# Polyad counting with symmetry for a tetrahedral spherical top

**Problem.** For a tetrahedral model of CD₄ with polyad number $P=2(v_1+v_3)+v_2+v_4$, find the number of levels, the number of symmetry sublevels and the block sizes of the resonance Hamiltonian for $P=1,\dots,5$. Illustrate the result by solving the totally symmetric block of $P=2$.

## 1. Premises and conventions

1. The carbon nucleus of the model sits at the centre of a regular tetrahedron of deuterons, so the point group is $T_d$, of order 24. The electronic state is totally symmetric. The states counted are vibrational states, without rotation or nuclear spin.
2. The basis states are those of harmonic normal modes $k=1,\dots,4$. Their wavenumbers $\omega_k$ are assumed to lie near the ratio $2:1:2:1$, which defines the weights $(w_1,w_2,w_3,w_4)=(2,1,2,1)$.
3. The resonance Hamiltonian $H$ is obtained from a $T_d$-invariant vibrational Hamiltonian by keeping those products of ladder operators that create and destroy the same total weight.

A **level** is the set of all states with given quantum numbers $(v_1,v_2,v_3,v_4)$. A **polyad** is the set of all states with given $P$. A **sublevel** is one multiplet that transforms as an irreducible representation (species) $\Gamma$; it counts once, whatever its dimension $d_\Gamma$.

The identity operation is written $I$. The characters $\chi^\Gamma$ of $T_d$ are real:

| Species | $I$ | $8C_3$ | $3C_2$ | $6S_4$ | $6\sigma_d$ |
|---|---|---|---|---|---|
| $A_1$ | 1 | 1 | 1 | 1 | 1 |
| $A_2$ | 1 | 1 | 1 | −1 | −1 |
| $E$ | 2 | −1 | 2 | 0 | 0 |
| $F_1$ (rotations) | 3 | 0 | −1 | 1 | −1 |
| $F_2$ (translations) | 3 | 0 | −1 | −1 | 1 |

Lists of characters below follow this order of classes. By character orthogonality, a representation with character $\chi$ contains $\Gamma$ with multiplicity

$$n_\Gamma=\frac1{24}\sum_R\chi^\Gamma(R)\,\chi(R),\tag{1}$$

where the sum runs over all 24 operations.

## 2. Species of the normal modes

A nucleus that an operation $R$ moves contributes nothing to the trace on the Cartesian displacements. A nucleus left in place contributes $\chi^{F_2}(R)$. The numbers of nuclei left in place are $m_R=(5,2,1,1,3)$. Removing translations and rotations gives

$$\chi_{\rm vib}=(m_R-1)\chi^{F_2}-\chi^{F_1}=(9,0,1,-1,3).$$

Equation (1) reduces this to $A_1+E+2F_2$. We label the modes $\nu_1(A_1)$, $\nu_2(E)$, $\nu_3(F_2)$ and $\nu_4(F_2)$, with degeneracies $d_k=1,2,3,3$; $\nu_3$ is the higher of the two $F_2$ modes.

Component $\alpha$ of mode $k$ has the dimensionless coordinate $q_{k\alpha}=(a_{k\alpha}+a^\dagger_{k\alpha})/\sqrt2$. The operator $U(R)$ that represents $R$ acts through real orthogonal matrices $D_k(R)$:

$$U(R)\,a^\dagger_{k\alpha}\,U(R)^{-1}=\sum_\beta D_k(R)_{\beta\alpha}\,a^\dagger_{k\beta}.\tag{2}$$

The ground state $|0\rangle$ is a Gaussian in $\sum q_{k\alpha}^2$, so it is invariant.

## 3. Conservation of the polyad number

Define

$$\hat v_k=\sum_\alpha a^\dagger_{k\alpha}a_{k\alpha},\qquad \hat P=\sum_k w_k\hat v_k .$$

The oscillator commutation rules give $[\hat P,a^\dagger_{k\alpha}]=w_ka^\dagger_{k\alpha}$ and $[\hat P,a_{k\alpha}]=-w_ka_{k\alpha}$. A product $T$ with $r_k$ creation and $s_k$ annihilation operators of mode $k$ therefore obeys

$$[\hat P,T]=\Delta\,T,\qquad \Delta=\sum_k w_k(r_k-s_k).$$

Premise 3 keeps the terms with $\Delta=0$, so $[\hat P,H]=0$.

The transformation (2) does not change $r_k$ or $s_k$. The terms with $\Delta=0$ thus transform among themselves, and $H$ inherits the invariance: $[U(R),H]=0$. Orthogonality of $D_k$ makes each $\hat v_k$ invariant, so $[U(R),\hat P]=0$ as well. Each polyad is consequently a finite-dimensional space that both $H$ and the group map into itself.

## 4. Number of levels

Give each level the term $t^P$, with $|t|<1$. The four quantum numbers run independently, so the sum is a product of geometric series:

$$\sum_{P}N_Pt^P=\prod_{k=1}^4\sum_{v_k=0}^\infty t^{w_kv_k}=\frac1{(1-t)^2(1-t^2)^2}.\tag{3}$$

To extract the coefficient, put $s=v_1+v_3$. There are $s+1$ pairs $(v_1,v_3)$ and $P-2s+1$ pairs $(v_2,v_4)$, whence

$$N_P=\sum_{s=0}^{\lfloor P/2\rfloor}(s+1)(P-2s+1).$$

For $P=1,\dots,5$ this gives **2, 5, 8, 14 and 20 levels**.

## 5. Character of a polyad

Fix $R$. Each $D_k(R)$ is unitary, so a unitary change of components diagonalises it. This gives creation operators $b^\dagger_{k\alpha}$ that are multiplied by the eigenvalues $\lambda_{k\alpha}$ under (2). The states

$$\prod_{k,\alpha}(b^\dagger_{k\alpha})^{n_{k\alpha}}|0\rangle,\qquad n_{k\alpha}=0,1,2,\dots,$$

form a basis. Each is an eigenvector of $U(R)$ with eigenvalue $\prod\lambda_{k\alpha}^{n_{k\alpha}}$ and has $P=\sum w_kn_{k\alpha}$.

The character $\chi_P(R)$ of a polyad is the sum of these eigenvalues over its states. Since $|\lambda_{k\alpha}|=1$, the generating series converges absolutely for $|t|<1$ and factorises:

$$G_R(t)=\sum_P\chi_P(R)\,t^P=\prod_{k,\alpha}\frac1{1-t^{w_k}\lambda_{k\alpha}}=\prod_{k=1}^4\frac1{\det[1-t^{w_k}D_k(R)]}.\tag{4}$$

A trace does not depend on the basis, so a different diagonalising basis may be used for each $R$.

For $A_1$ the determinant $\det(1-xD)$ is $1-x$. For $F_2$ the eigenvalues are those of the operation on a polar vector: $(1,1,1)$, $(1,\epsilon,\epsilon^*)$, $(1,-1,-1)$, $(-1,i,-i)$ and $(1,1,-1)$, with $\epsilon=e^{2\pi i/3}$.

For $E$, the trace 2 makes $I$ and $C_2$ unit matrices. The eigenvalues of $C_3$ are cube roots of unity with sum $-1$, hence $\epsilon$ and $\epsilon^*$. The matrices of $S_4$ and $\sigma_d$ square to the unit matrix, because $S_4^2=C_2$ and $\sigma_d^2=I$. They have zero trace, so their eigenvalues are $1$ and $-1$.

Write $\delta_\Gamma(x)=\det(1-xD^\Gamma)$. Equation (4) becomes

$$1/G_R=(1-t^2)\,\delta_E(t)\,\delta_{F_2}(t^2)\,\delta_{F_2}(t).$$

| Class | $\delta_E(x)$ | $\delta_{F_2}(x)$ | $1/G_R(t)$ |
|---|---|---|---|
| $I$ | $(1-x)^2$ | $(1-x)^3$ | $(1-t)^5(1-t^2)^4$ |
| $C_3$ | $1+x+x^2$ | $1-x^3$ | $(1+t)(1-t^3)^2(1-t^6)$ |
| $C_2$ | $(1-x)^2$ | $(1-x)(1+x)^2$ | $(1-t)(1-t^2)^2(1-t^4)^2$ |
| $S_4$ | $1-x^2$ | $(1+x)(1+x^2)$ | $(1+t)(1-t^4)(1-t^8)$ |
| $\sigma_d$ | $1-x^2$ | $(1-x)^2(1+x)$ | $(1-t)(1-t^2)^4(1-t^4)$ |

For the identity, the binomial series gives the number of states in the polyad:

$$\chi_P(I)=\sum_{s=0}^{\lfloor P/2\rfloor}\binom{s+3}{3}\binom{P-2s+4}{4}.$$

For the other classes, through order $t^5$,

$$G_{C_3}\simeq\frac{1+2t^3}{1+t},\quad G_{C_2}\simeq\frac{1+2t^2+5t^4}{1-t},\quad G_{S_4}\simeq\frac{1+t^4}{1+t},\quad G_{\sigma_d}\simeq\frac{1+4t^2+11t^4}{1-t}.$$

If the numerator has coefficients $c_P$ and the denominator is $1\mp t$, then $\chi_P=c_P\pm\chi_{P-1}$, starting from $\chi_0=1$. The characters are:

| $P$ | $I$ | $C_3$ | $C_2$ | $S_4$ | $\sigma_d$ |
|---|---|---|---|---|---|
| 1 | 5 | -1 | 1 | -1 | 1 |
| 2 | 19 | 1 | 3 | 1 | 5 |
| 3 | 55 | 1 | 3 | -1 | 5 |
| 4 | 140 | -1 | 8 | 2 | 16 |
| 5 | 316 | 1 | 8 | -2 | 16 |

## 6. Projection on the species

Apply (1) to each power of $t$ in (4). The multiplicities $n_{P\Gamma}$ have the generating function

$$\boxed{\;\sum_Pn_{P\Gamma}\,t^P=\frac1{24}\sum_R\frac{\chi^\Gamma(R)}{\prod_k\det[1-t^{w_k}D_k(R)]}\;}\tag{5}$$

For example, inserting the class sizes and the $F_2$ characters gives

$$n_{PF_2}=\tfrac18\left[\chi_P(I)-\chi_P(C_2)-2\chi_P(S_4)+2\chi_P(\sigma_d)\right].$$

The number of sublevels is $S_P=\sum_\Gamma n_{P\Gamma}$. The columns of the character table sum to $(10,1,2,0,0)$, so

$$S_P=\tfrac1{12}\left[5\chi_P(I)+4\chi_P(C_3)+3\chi_P(C_2)\right].\tag{6}$$

| $P$ | Levels $N_P$ | $A_1$ | $A_2$ | $E$ | $F_1$ | $F_2$ | Sublevels $S_P$ |
|---|---|---|---|---|---|---|---|
| 1 | 2 | 0 | 0 | 1 | 0 | 1 | **2** |
| 2 | 5 | 3 | 0 | 2 | 1 | 3 | **9** |
| 3 | 8 | 4 | 2 | 5 | 5 | 8 | **24** |
| 4 | 14 | 11 | 2 | 14 | 13 | 20 | **60** |
| 5 | 20 | 18 | 11 | 28 | 34 | 43 | **134** |

Each row satisfies the dimension check $\sum_\Gamma d_\Gamma n_{P\Gamma}=\chi_P(I)$.

## 7. Blocks of the Hamiltonian

Within a polyad choose an orthonormal basis $|\Gamma,j,\mu\rangle$. The index $j=1,\dots,n_{P\Gamma}$ labels the copies of a species and $\mu=1,\dots,d_\Gamma$ its components. Let all copies of a species transform with the same matrices.

Because $H$ commutes with every $U(R)$, its matrix between two copies intertwines their representations. By Schur's lemma this matrix vanishes for different species and is a multiple of the unit matrix for equal species:

$$\langle\Gamma,j,\mu|H|\Gamma',j',\mu'\rangle=\delta_{\Gamma\Gamma'}\,\delta_{\mu\mu'}\,H^{(P\Gamma)}_{jj'}.\tag{7}$$

Thus **each species has a block of size $n_{P\Gamma}\times n_{P\Gamma}$, repeated $d_\Gamma$ times**, and the species columns of the last table are the block sizes. Each eigenvalue of a block belongs to one sublevel, so a polyad has at most $S_P$ distinct energies. Under premises 1–3 the counts do not depend on the values of the coupling constants.

## 8. Numerical illustration: the $A_1$ block of $P=2$ in model CD₄

The character of an overtone $2\nu_k$ is the coefficient of $x^2$ in $1/\det(1-xD_k)$. That of $\nu_2+\nu_4$ is the product $\chi^E\chi^{F_2}$. Equation (1) then gives:

| Level | Character | Species |
|---|---|---|
| $\nu_1$ | $(1,1,1,1,1)$ | $A_1$ |
| $\nu_3$ | $(3,0,-1,-1,1)$ | $F_2$ |
| $2\nu_2$ | $(3,0,3,1,1)$ | $A_1+E$ |
| $\nu_2+\nu_4$ | $(6,0,-2,0,0)$ | $F_1+F_2$ |
| $2\nu_4$ | $(6,0,2,0,2)$ | $A_1+E+F_2$ |

The sum is $3A_1+2E+F_1+3F_2$, in agreement with (5). Sums of squares are invariant under orthogonal matrices, so the three normalised $A_1$ states are

$$|\nu_1\rangle=a_1^\dagger|0\rangle,\qquad |2\nu_k,A_1\rangle=\frac1{\sqrt{2d_k}}\sum_\alpha(a^\dagger_{k\alpha})^2|0\rangle\quad(k=2,4).$$

Take as the anharmonic potential of the model the invariant $V/hc=\sum_{k=2,4}\kappa_k\,q_1\sum_\alpha q_{k\alpha}^2$. Keeping its terms with $\Delta=0$ and measuring energy from the ground state,

$$\frac H{hc}=\sum_{k=1}^4\omega_k\hat v_k+\sum_{k=2,4}\frac{\kappa_k}{2\sqrt2}\sum_\alpha\left[a_1(a^\dagger_{k\alpha})^2+a_1^\dagger a_{k\alpha}^2\right].$$

Acting on $|\nu_1\rangle$, the coupling produces $|2\nu_k,A_1\rangle$ with amplitude $W_k=\kappa_k\sqrt{2d_k}/(2\sqrt2)=\kappa_k\sqrt{d_k}/2$. In the order $\nu_1$, $2\nu_2$, $2\nu_4$ the block is

$$\frac{H^{(2A_1)}}{hc}=\begin{pmatrix}\omega_1&W_2&W_4\\W_2&2\omega_2&0\\W_4&0&2\omega_4\end{pmatrix},\qquad W_2=\frac{\kappa_2}{\sqrt2},\quad W_4=\frac{\sqrt3}{2}\kappa_4 .$$

For an eigenvalue $\tilde\nu$, the second and third rows fix the ratio of each overtone amplitude to the $\nu_1$ amplitude as $W_k/(\tilde\nu-2\omega_k)$. Normalisation gives the $\nu_1$ fraction of the eigenstate:

$$p=\left[1+\frac{W_2^2}{(\tilde\nu-2\omega_2)^2}+\frac{W_4^2}{(\tilde\nu-2\omega_4)^2}\right]^{-1}.$$

Assume the round model parameters $\omega_1$ = 2100 cm⁻¹, $\omega_2$ = 1100 cm⁻¹, $\omega_4$ = 1000 cm⁻¹, $\kappa_2$ = 30 cm⁻¹ and $\kappa_4$ = 60 cm⁻¹; $\omega_3$ does not enter this block. Then $W_2$ = 21.2 cm⁻¹ and $W_4$ = 52.0 cm⁻¹. Diagonalisation gives the following values, which belong to the model:

| Main component | Uncoupled value (cm⁻¹) | $\tilde\nu$ (cm⁻¹) | $\nu_1$ fraction $p$ |
|---|---|---|---|
| $2\nu_4$ | 2000 | 1977.6 | 0.157 |
| $\nu_1$ | 2100 | 2117.5 | 0.793 |
| $2\nu_2$ | 2200 | 2204.9 | 0.051 |

The fractions add to one, and the eigenvalues add to the trace $\omega_1+2\omega_2+2\omega_4$ = 6300 cm⁻¹. This $3\times3$ block supplies three of the 9 sublevels formed by the 19 states of the polyad.

The plot below shows the three eigenvalues of this block as $\omega_1$ is varied, with $\omega_2$, $\omega_4$, $\kappa_2$ and $\kappa_4$ held at the values above; the vertical line marks the tabulated case. The sloping parts of the curves are mainly $\nu_1$, and the flat parts are mainly the overtones, near $2\omega_4$ = 2000 cm⁻¹ and $2\omega_2$ = 2200 cm⁻¹. Where $\nu_1$ meets an overtone the sublevels avoid crossing, with smallest gaps of about $2W_4$ = 104 cm⁻¹ and $2W_2$ = 42 cm⁻¹, respectively.

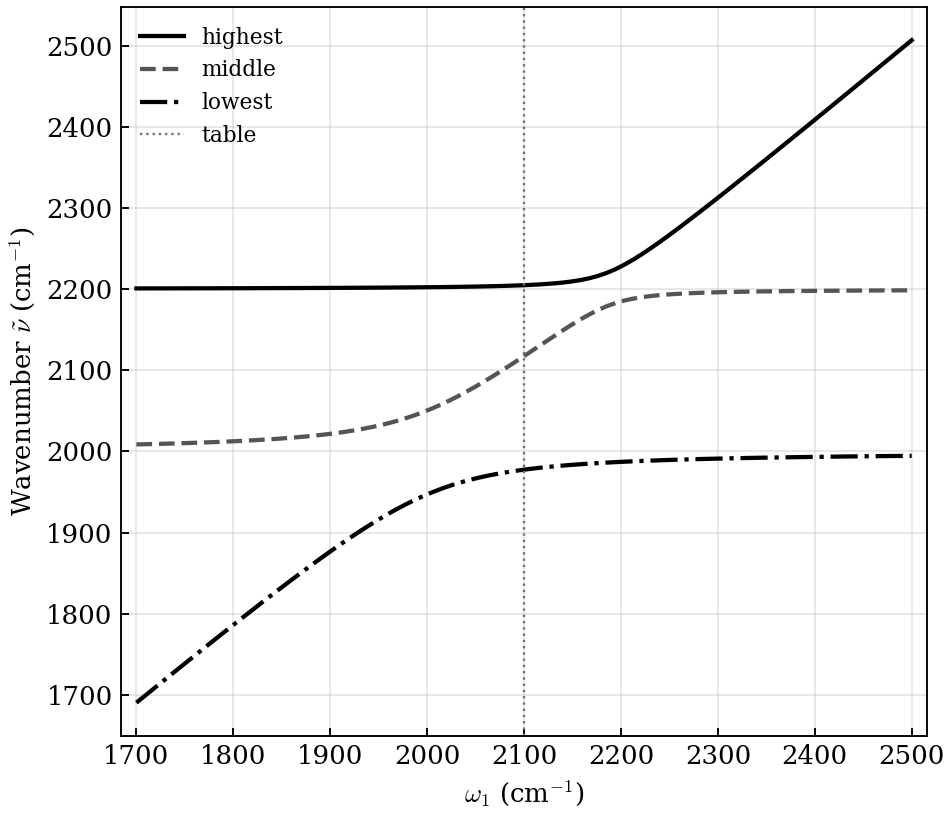

